\section*{Response of the screw network in a twist-bonded silicon interface}

\subsection*{The question}

A silicon layer is split from its (001) wafer and bonded back onto the same wafer with an azimuthal error $\theta=$ 0.01$^\circ$. The interface relaxes into a square network of screw dislocations with spacing $D$. How does the network respond, in sign and in size, when one condition is changed at a time?
\begin{itemize}
\item[(a)] The angular error is 0.02$^\circ$.
\item[(b)] The bonded pair is warmed uniformly by 100 K.
\item[(c)] The wafer radius is 150 mm instead of 100 mm, while the displacement between alignment marks at the rim stays the same.
\item[(d)] The layer is set down with an additional lateral offset of 0.1 nm at unchanged angle.
\item[(e)] The layer is thinned from 200 nm to 100 nm after bonding.
\item[(f)] The layer is 20 K hotter than the wafer.
\end{itemize}

\subsection*{Premises and reference result}

Both surfaces are flat (001) planes, and at $\theta=0$ the two parts join as a single crystal. The rotation axis is the common surface normal [001]. After relaxation the mismatch is concentrated in two families of straight, equally spaced dislocations. Their Burgers vectors $\mathbf b_1=\frac{a}{2}[110]$ and $\mathbf b_2=\frac{a}{2}[\bar110]$ are the shortest lattice translations in the plane, with length
\begin{equation}
b=\frac{a}{\sqrt2}.
\label{eq:b}
\end{equation}
The cubic lattice constant is an assumed model parameter, $a=$ 0.54 nm, so the lengths computed below belong to this model.

Let a complex number $z$ denote a position in the interface. The real axis points along $\mathbf b_1$, so that $\mathbf b_1\to b$ and $\mathbf b_2\to ib$. The layer is turned by $+\theta/2$ and the wafer by $-\theta/2$ from a common reference lattice. Before relaxation, the layer material at $z$ comes from the reference position $e^{-i\theta/2}z$, and the wafer material at $z$ comes from $e^{i\theta/2}z$. The difference is
\begin{equation}
\Delta(z)=\left(e^{i\theta/2}-e^{-i\theta/2}\right)z=2i\sin(\theta/2)\,z .
\label{eq:delta}
\end{equation}
The crystals are in registry wherever $\Delta$ is a lattice translation $mb+inb$ with integers $m$ and $n$. The elementary steps between registry points are
\begin{equation}
z_1=\frac{b}{2i\sin(\theta/2)},\qquad
z_2=\frac{ib}{2i\sin(\theta/2)} .
\label{eq:steps}
\end{equation}
They are perpendicular and equally long, so the registry points form a square lattice.

The step $z_1$ changes $\Delta$ by $\mathbf b_1$. It therefore crosses one line of family 1 and, in net count, none of family 2. The step $z_2$ crosses one line of family 2 and none of family 1, so the lines of family 1 run parallel to $z_2$. Since $z_2$ is real, these lines are parallel to $\mathbf b_1$, which makes them screws. The same argument makes family 2 parallel to $\mathbf b_2$. The spacing is the length of either step:
\begin{equation}
D=\frac{b}{2\sin(\theta/2)}=\frac{a}{2\sqrt2\,\sin(\theta/2)} .
\label{eq:D}
\end{equation}
For $\theta=$ 0.01$^\circ$, or 175 $\mu$rad, and $b=$ 0.382 nm, the reference spacing is $D_0=$ 2.19 $\mu$m.

\subsection*{(a) Twice the angular error}

\textbf{Reasoning.} A larger rotation separates the two lattices faster with distance from a registry point. The mismatch reaches one Burgers vector sooner, so the lines move closer together. At small angle the mismatch per length is proportional to $\theta$, and doubling the error should halve the spacing.

\textbf{Calculation.} Equation (\ref{eq:D}) and $\sin\theta=2\sin(\theta/2)\cos(\theta/2)$ give
\begin{equation}
\frac{D(2\theta)}{D(\theta)}=\frac{\sin(\theta/2)}{\sin\theta}
=\frac{1}{2\cos(\theta/2)} .
\label{eq:double}
\end{equation}
The spacing falls to 1.09 $\mu$m, a decrease of 50.0\%. For a small change of angle the logarithmic slope is
\begin{equation}
\frac{d\ln D}{d\ln\theta}=-\frac{\theta}{2}\cot\frac{\theta}{2}
\;\longrightarrow\;-1\qquad(\theta\to0).
\label{eq:slope}
\end{equation}
In this limit, a small fractional increase of the error lowers the spacing by the same fraction.

\subsection*{(b) Uniform warming of the bonded pair}

\textbf{Reasoning.} A cubic crystal expands equally in all directions, so warming leaves the twist angle unchanged. The Burgers vector grows with the lattice constant, and the spacing grows by the same fraction. The wafer radius grows by this fraction too, so the number of spacings along a radius is preserved.

\textbf{Calculation.} Let the pair start at $T_0=$ 293 K, and take the linear expansion coefficient $\alpha$ as constant over the temperature interval:
\begin{equation}
D(T_0+\Delta T)=D_0\,(1+\alpha\,\Delta T).
\label{eq:warm}
\end{equation}
The compiled value for silicon is $\alpha=$ 2.6 ppm/K at 293 K (Kaye and Laby Online, NPL). For $\Delta T=$ 100 K the spacing rises by 0.0260\%, which is 0.569 nm.

\subsection*{(c) A larger wafer with the same rim displacement}

\textbf{Reasoning.} The same displacement at a larger radius corresponds to a smaller angle. The spacing therefore rises. The relative displacement of the two crystals grows in proportion to the distance from the rotation axis, and each Burgers vector of displacement accounts for one line. The larger wafer thus has the same number of spacings spread over a longer radius.

\textbf{Calculation.} Two marks that coincide at radius $R$ for $\theta=0$ are separated by the chord
\begin{equation}
s=2R\sin(\theta/2).
\label{eq:chord}
\end{equation}
Elimination of the angle from equation (\ref{eq:D}) gives
\begin{equation}
D=\frac{bR}{s},\qquad \frac{R}{D}=\frac{s}{b}.
\label{eq:count}
\end{equation}
At $R=$ 100 mm the error of 0.01$^\circ$ corresponds to $s=$ 17.5 $\mu$m. Along a radius parallel to a Burgers vector this amounts to 45.7 thousand spacings. With the same $s$ at $R=$ 150 mm, the angle is 0.00667$^\circ$ and the spacing is 3.28 $\mu$m. This is an increase of 50\%, equal to the fractional increase of the radius.

\subsection*{(d) An additional lateral offset}

\textbf{Reasoning.} A rigid offset adds the same amount to the mismatch everywhere. It leaves the rate at which the mismatch grows with distance unchanged, so the spacing stays the same. The registry points do move. Because the mismatch grows slowly with distance at small $\theta$, a long shift of the pattern is needed to compensate a short offset.

\textbf{Calculation.} Let the layer be displaced by $d$, again written as a complex number. The layer material at $z$ now comes from $e^{-i\theta/2}(z-d)$, and
\begin{equation}
\Delta(z)=2i\sin(\theta/2)\,z+e^{-i\theta/2}d .
\label{eq:offset}
\end{equation}
The steps (\ref{eq:steps}) between registry points are unchanged. The registry point formerly at the origin moves to
\begin{equation}
z_0=\frac{i\,e^{-i\theta/2}}{2\sin(\theta/2)}\,d .
\label{eq:shift}
\end{equation}
The network shifts at an angle of $90^\circ-\theta/2$ to the offset, and the offset is magnified by $1/[2\sin(\theta/2)]=D/b$. An offset of 0.1 nm moves the network by 0.573 $\mu$m, while $D$ remains 2.19 $\mu$m.

\subsection*{(e) A thinner layer}

\textbf{Reasoning.} The mismatch in equation (\ref{eq:delta}) is set by the rotation and the position in the plane. If thinning leaves the layer's rotation unchanged, the thickness $t$ does not enter, and the spacing stays the same. The same length of dislocation line then belongs to a smaller volume of layer, so the line length per layer volume rises.

\textbf{Calculation.} Each family has line length $1/D$ per interface area. The two families together give, per area and per layer volume,
\begin{equation}
\Lambda=\frac{2}{D},\qquad \rho=\frac{\Lambda}{t}=\frac{2}{Dt}.
\label{eq:density}
\end{equation}
Thinning from 200 nm to 100 nm leaves $D$ and $\Lambda$ unchanged. It raises $\rho$ from 4.57 $\mu$m$^{-2}$ to 9.14 $\mu$m$^{-2}$, a factor of 2.

\subsection*{(f) A layer hotter than the wafer}

\textbf{Reasoning.} Part (b) might suggest a wider spacing, since the layer expands. Here, however, one crystal expands and the other does not. Their lattice constants now differ, which adds a second source of mismatch. To lowest order, the twist displaces the lattices perpendicular to the position vector, and the expansion displaces them parallel to it. Perpendicular contributions add in quadrature. The total reaches one Burgers vector sooner, and the spacing falls. A colder layer also adds to the squared mismatch, so it lowers the spacing as well.

\textbf{Calculation.} The wafer stays at $T_0$ with lattice constant $a$. Each crystal expands freely before joining, and the temperature difference $\Delta T$ is maintained. The layer then has lattice constant $a(1+f)$ with $f=\alpha\,\Delta T$, and equation (\ref{eq:delta}) becomes
\begin{equation}
\Delta(z)=w z,\qquad
w=e^{i\theta/2}-\frac{e^{-i\theta/2}}{1+f}
=\frac{f\cos(\theta/2)+i(2+f)\sin(\theta/2)}{1+f}.
\label{eq:w}
\end{equation}
The registry steps are $b/w$ and $ib/w$. They still form a square lattice, with spacing
\begin{equation}
D_f=\frac{b}{|w|}=\frac{b\,(1+f)}{\sqrt{f^2+4(1+f)\sin^2(\theta/2)}} .
\label{eq:Df}
\end{equation}
For a layer hotter by 20 K, $f=$ 52 parts per million and $D_f=$ 2.10 $\mu$m, a decrease of 4.16\%. For a layer colder by the same amount, the decrease is 4.17\%.

The sign can be checked without the quadrature estimate. With $q=2\sin(\theta/2)$ and $q<1$, the condition $D_f<D_0$ for $f>0$ reduces to
\begin{equation}
f>\frac{q^2}{1-q^2}.
\label{eq:threshold}
\end{equation}
At the reference angle this corresponds to a temperature difference above 0.0117 K, which the chosen difference exceeds. For $-1<f<0$ the inequality $D_f<D_0$ holds throughout.

The spacing falls to either side of a maximum near $\Delta T=0$ when only the layer changes temperature, but stays almost level when layer and wafer change together. Both curves give the spacing against the temperature change from $T_0=$ 293 K, at a fixed twist of 0.01$^\circ$ and with constant $\alpha$.

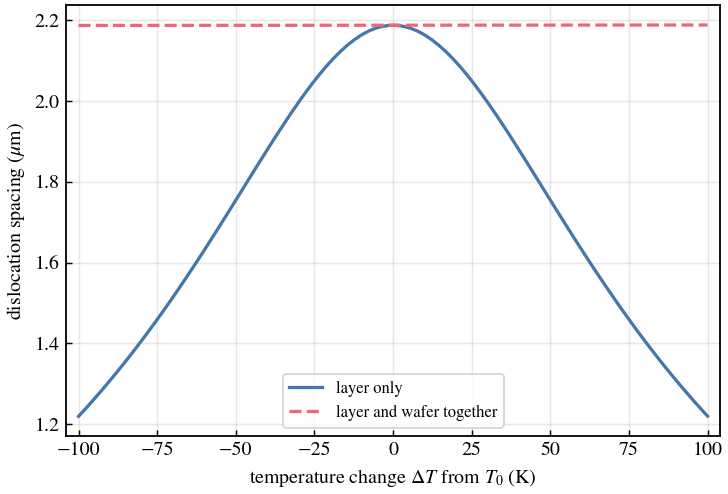

The character of the lines changes too. Family 1 runs parallel to $ib/w$, which makes an angle $\psi$ with $\mathbf b_1$:
\begin{equation}
\tan\psi=\frac{f}{(2+f)\tan(\theta/2)} .
\label{eq:psi}
\end{equation}
For the hotter layer $\psi=$ 16.6$^\circ$. The lines are no longer pure screws and have an edge component $b\sin\psi=$ 0.109 nm.

\subsection*{Summary of the responses}

\begin{center}
\begin{tabular}{llll}
\hline
Change & Spacing ($\mu$m) & Sign & Cause \\
\hline
Reference & 2.19 & -- & twist \\
(a) Larger angle & 1.09 & falls & faster growth of mismatch \\
(b) Uniform warming & 2.1883 & rises & longer Burgers vector \\
(c) Larger radius, same $s$ & 3.28 & rises & smaller angle \\
(d) Lateral offset & 2.19 & unchanged & network shifts as a whole \\
(e) Thinner layer & 2.19 & unchanged & rotation unchanged \\
(f) Hotter layer & 2.10 & falls & added lattice mismatch \\
\hline
\end{tabular}
\end{center}

To five figures the reference spacing is 2.1878 $\mu$m, which resolves the increase in row (b).